# Counting levels lost from a deep Dirac well

**Problem.** A Dirac particle of mass $m$ sits in a model spherical square well. Deepening the well lowers its bound levels until, one by one, they leave the gap at energy $-mc^2$. For radius $R=4.5\,\hbar/mc$ and depth $v=5\,mc^2$, how many $s_{1/2}$ levels have left? The data sheet gives the exact critical depths $v_c$ for the first three.

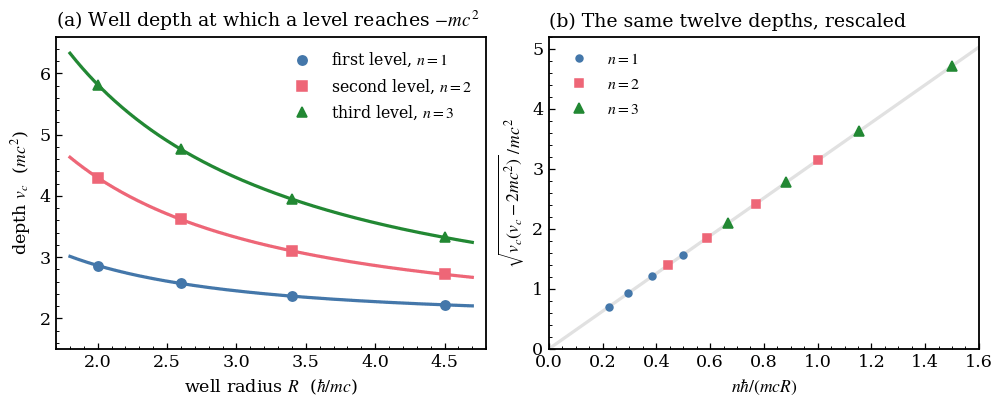

**Solution.** In (a), all three curves at $R=4.5$ lie below depth 5, so at least three levels have gone. Panel (b) lets us count further.

At the edge, exactly $n$ half-waves fit inside the well, so the momentum there is $p=n\pi\hbar/R$. The vertical axis of (b) is this momentum in units of $mc$, which is why all levels share one line. For our depth,

$$\frac{p}{mc}=\sqrt{5(5-2)}\approx3.9 .$$

Go across from 3.9 to the grey line, then down to the horizontal axis. Multiply that reading by 4.5 to get $n$. The product falls roughly midway between two whole numbers, so a small reading error does not matter. Round down, because a level counts only once it has reached the edge.

**Answer.** Five levels have left, two more than the sheet plots.